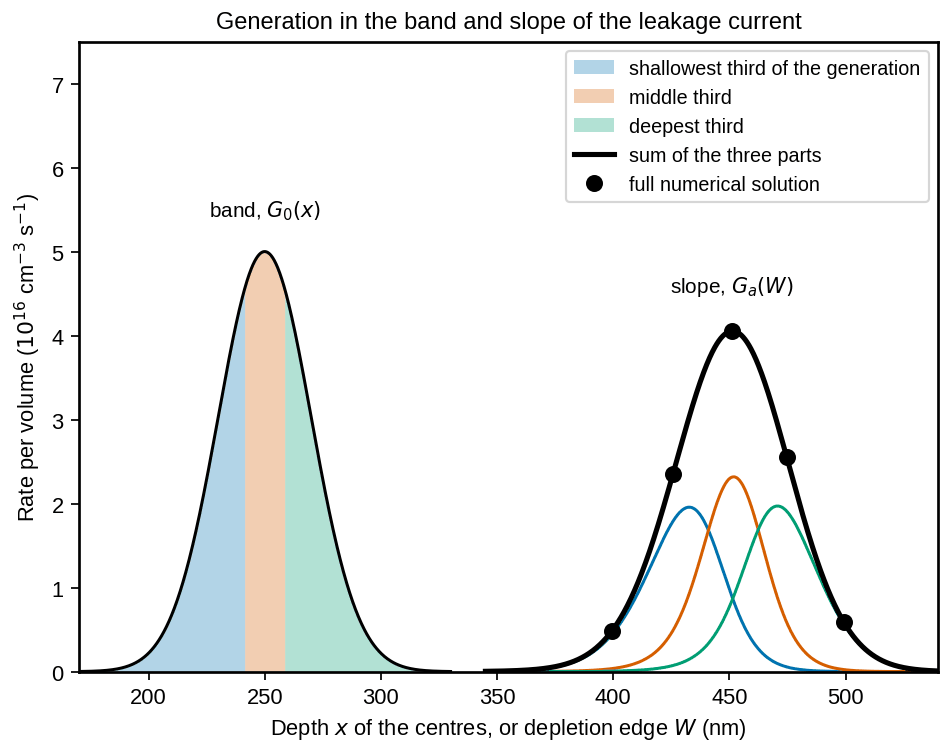

**The claim:** "Leakage grows because the depletion edge uncovers generation centres. The current must therefore rise fastest while the edge is crossing the band that holds them."

**The part of the figure that refutes it:** the stretch of axis between the two black peaks.

The left peak is the generation rate $G_0(x)$ that a buried band of defects in a silicon p⁺n junction would have if every centre worked freely. The right peak is the slope of the calculated reverse current density, $G_a=(1/q)\,dJ/dW$, where $W$ is the depth at which the linear field of the depletion region extrapolates to zero. Look at $W=350$ nm. The edge has left the whole band behind, yet the slope lies almost on the axis.

A flat slope could mean that all the centres are already running, or that none are. The areas decide. At half height the band is about 47 nm wide and the slope peak about 57 nm. Height times width gives $5.0\times47=235$ for the band and $4.1\times57\approx234$ for the slope, in the same units. For two peaks of such similar shape, this means equal areas. Practically all the generation in the band is still to be switched on when the edge stands at 350 nm. The centres are inside the depletion region, and they are silent.

**What keeps them silent**

A depletion region is called empty because its mobile charge is negligible beside that of the donors, here $N=10^{16}\ \mathrm{cm^{-3}}$. A generation centre applies a much stricter test.

To produce a pair, a centre must send an electron to the conduction band and then a hole to the valence band. Between these two steps it stands empty, and any conduction electron nearby can fall back in and undo the first step. Hole emission is slow: for a centre at midgap with equal electron and hole lifetimes, it only matches electron capture when the electron density $n$ equals the intrinsic density, $n_i=10^{10}\ \mathrm{cm^{-3}}$. With few holes around, the balance of these steps gives

$$\frac{G}{G_0}=\frac{1}{1+n/(2n_i)} .$$

The donor density does not appear in this threshold. It enters through the electron tail that reaches inward from the edge. At a distance $u$ inside $W$,

$$n=N\exp\!\left(-1-\frac{u^2}{2L^2}\right),\qquad L=41\ \mathrm{nm},$$

where $L$ is the Debye length, the scale on which mobile electrons smooth out the edge.

Now let the figure say how empty is empty enough. Suppose that removing 99 % of the electrons sufficed. That happens at $u\approx110$ nm, so the slope would peak near $W=360$ nm, where the drawn curve has hardly left the axis.

Take the true distance instead. Measure horizontally from the summit of the band to the summit of the thick black curve, and call the result $D$. Divide it by 41 nm, square, halve and add one. You should land near 13, and

$$n\approx10^{16}\,e^{-13}\ \mathrm{cm^{-3}}\approx2\times10^{10}\ \mathrm{cm^{-3}}=2n_i .$$

This is the density at which a centre runs at half its full rate. A horizontal distance between two peaks has measured an electron density more than five orders of magnitude below the doping. An error of 5 nm in your reading changes the result by less than a factor of two.

So the gap exists because two very different densities define "depleted". The edge marks where electrons stop balancing the donors; the centres wait until electrons become scarce beside $n_i$. The distance belongs to these centres as well as to the junction: a level away from midgap, or unequal lifetimes, would change it.

**Why the slope vanishes again**

At the far right the slope returns to zero although the current is then at its largest. Every centre in the band is running, and moving the edge further adds none. This clean return relies on the assumption that generation does not depend on the field. If the field assisted emission, centres already switched on would keep speeding up and leave a residual slope.

**What survives of the claim**

The order survives. The coloured curves show what each third of the band contributes, and they peak in the sequence blue, orange, teal: shallow centres switch on first.

A one-to-one map from edge position to depth does not survive, even after shifting by $D$. Under the black summit, orange supplies about 2.3 of the 4.1 units. The rest comes from blue and teal, which cross almost exactly there. Their centres lie outside the middle third, but the switch is too gradual to exclude them. Near the switching point the electron density falls by a factor $e$ every $L^2/D\approx8$ nm, so a centre needs roughly 37 nm of edge movement to go from a tenth to nine tenths of its full rate. The middle third of the band is only 17 nm thick.